Dear colleague,

Stretching your (001) silicon film at 150 K moves electrons between conduction valleys and so changes the in-plane mobility. How does this gain respond when one condition changes? I answer for five changes, first by reasoning and then by calculation.

**The model**

I treat the film as bulk-like, without confinement energies. I assume six parabolic valleys on the cubic axes, with assumed masses $m_l$ = 0.9 $m_e$ along the valley axis and $m_t$ = 0.2 $m_e$ across it, unchanged by strain. All valleys share one relaxation time $\tau$, independent of energy and strain. The field is weak, so the populations are those of equilibrium, and Boltzmann statistics applies until the fifth change. The results belong to this model.

Let $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$, positive for tension. The free surface requires $\sigma_{zz}=2C_{12}\varepsilon+C_{11}\varepsilon_{zz}=0$. A valley on axis $i$ shifts by a common amount plus $\Xi_u\varepsilon_{ii}$, with an assumed $\Xi_u$ = 9 eV. The two valleys on the film normal, $\Delta_2$, therefore lie below the four in-plane valleys, $\Delta_4$, by

$$D=\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)\varepsilon .$$

I use the compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) and assume that they and the band parameters are independent of temperature. Our reference strain of 0.1% gives $D$ = 15.9 meV and $\xi=D/k_BT$ = 1.23.

The valleys have equal densities of states, so the fraction of electrons in $\Delta_4$ is

$$f=\frac{4e^{-\xi}}{2+4e^{-\xi}}=\frac{2}{2+e^{\xi}} .$$

For current along $x$, half of these electrons respond with $m_l$ and all the others with $m_t$. With $q$ the elementary charge,

$$\mu=q\tau\left[\frac{1-f}{m_t}+\frac f2\left(\frac1{m_t}+\frac1{m_l}\right)\right].$$

Define the gain $G$ as $\mu$ divided by its unstrained value ($f=2/3$) under otherwise equal conditions. Then $\tau$ cancels:

$$G=1+As,\qquad A=\frac{m_l-m_t}{2m_l+m_t},\qquad s=1-\frac{3f}{2}=\frac{e^{\xi}-1}{e^{\xi}+2}.$$

The excess $G-1$ is a mass factor $A$ times a population factor $s$. As $\xi\to\infty$, $\Delta_4$ empties, $s\to1$, and the gain reaches its ceiling $3m_l/(2m_l+m_t)$ = 1.35.

**Five predictions**

*1. Double the strain.* More electrons enter $\Delta_2$, where they are light in the plane, so the gain rises. The supply of heavy electrons is finite, however. With $y=e^{\xi}$,

$$\frac{s(2\xi)}{s(\xi)}=\frac{(y+1)(y+2)}{y^2+2}=2+\frac{(y-1)(2-y)}{y^2+2}.$$

Under tension, doubling the strain thus more than doubles the excess for $\xi<\ln2$ and less than doubles it for $\xi>\ln2$. Our reference lies above $\ln2$, so expect less than double.

*2. Warm the film to 300 K.* Thermal excitation refills $\Delta_4$ and the gain falls. Doubling $T$ halves $\xi$, just as halving the strain would. The new $\xi$ lies a little below $\ln2$, so the same identity predicts that slightly less than half the excess survives. Any temperature dependence of $\tau$ cancels in $G$.

*3. Reverse the strain.* Compression lowers $\Delta_4$, adds heavy electrons and reduces the mobility. The loss is smaller than the gain under equal tension, since

$$\frac{s(-\xi)}{s(\xi)}=-\frac{y+2}{2y+1}$$

lies between $-1$ and $-1/2$ for $y>1$. Compression can transfer one third of the electrons, whereas tension can transfer two thirds. The floor is accordingly $1-A/2$ = 0.825.

*4. Double the longitudinal mass.* All six densities of states grow by the same factor, so $f$ stays fixed, but removing a heavy electron now matters more. With $r=m_l/m_t$, the factor $A=(r-1)/(2r+1)$ has slope $3/(2r+1)^2>0$ and tends to $1/2$. The excess therefore rises, by a factor below $(r+1/2)/(r-1)$ = 1.43. At fixed $\tau$ the mobility itself falls; the gain rises because the unstrained mobility falls further.

*5. Raise the electron density to 1.0 × 10¹⁹ cm⁻³.* Pauli exclusion should hinder the transfer into $\Delta_2$. With constant $\tau$, each valley's drift velocity is independent of its filling, so $G=1+A(1-3f/2)$ still holds. Let $\eta$ be the Fermi level above the $\Delta_2$ edge in units of $k_BT$. Then

$$n=N\left[2\mathcal F(\eta)+4\mathcal F(\eta-\xi)\right],\qquad f=\frac{4N\mathcal F(\eta-\xi)}{n},$$

$$\mathcal F(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{1+e^{t-\eta}},\qquad N=2\left[\frac{(m_lm_t^2)^{1/3}k_BT}{2\pi\hbar^2}\right]^{3/2}.$$

The integrand of $e^{-\eta}\mathcal F(\eta)$ is proportional to $\sqrt t/(e^{\eta}+e^{t})$, which decreases with $\eta$, while $\mathcal F$ itself increases. Hence $e^{-\xi}<\mathcal F(\eta-\xi)/\mathcal F(\eta)<1$ under tension: more electrons stay in $\Delta_4$, and the gain lies between 1 and its Boltzmann value. Here $N$ = 1.68 × 10¹⁸ cm⁻³, and the density equation gives $\eta$ = 1.06.

**The calculation**

Each row changes one condition from the reference.

| Case | $\xi$ | $f$ | $G$ | Excess relative to reference |
|---|---|---|---|---|
| Reference | 1.23 | 0.368 | 1.157 | 1 |
| Strain doubled | 2.47 | 0.145 | 1.274 | 1.75 |
| Warmed to 300 K | 0.617 | 0.519 | 1.077 | 0.494 |
| Strain reversed | −1.23 | 0.873 | 0.892 | −0.691 |
| $m_l$ doubled | 1.23 | 0.368 | 1.189 | 1.20 |
| Density raised | 1.23 | 0.448 | 1.115 | 0.731 |

All five predictions hold. In the fourth change the strained mobility drops by 2.4% and the unstrained one by 5.0%.

For planning your strain series, the dilute film reaches nine tenths of its limiting excess at $\xi$ = 3.33. This takes a strain of 0.270% at 150 K and 0.540% at 300 K. Since $f\ge0$ under either statistics, no strain, temperature or density lifts the gain above $3r/(2r+1)$, which is below $3/2$ for every $r>1$. If you measure a gain above $3/2$, at least one premise of the model fails in your film, whichever mass ratio you adopt.

Compared with the reference film at 150 K, the film at 300 K needs twice the strain for the same gain but has the same ceiling and floor, whereas doubling $m_l$ at 150 K raises the ceiling from 1.35 to 1.42. The plot shows $G$ against strain for these three cases, all with Boltzmann statistics and with $m_t$ and $\Xi_u$ held fixed. Each curve levels off on both sides, and its limiting loss under compression is half its limiting excess under tension.

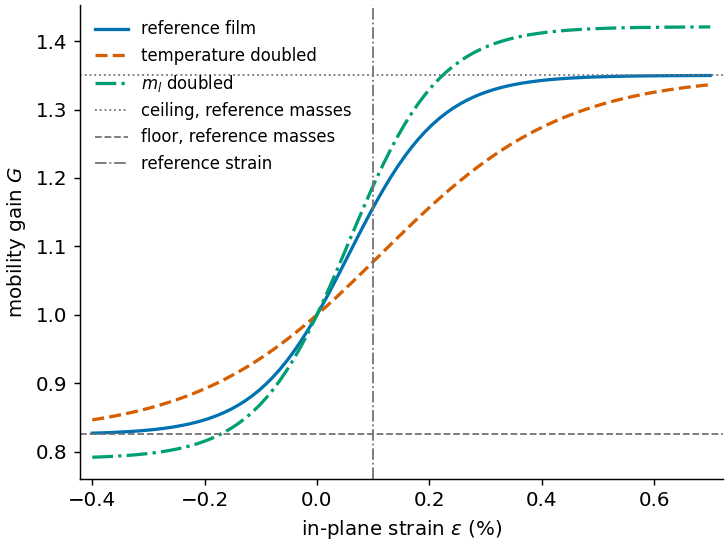

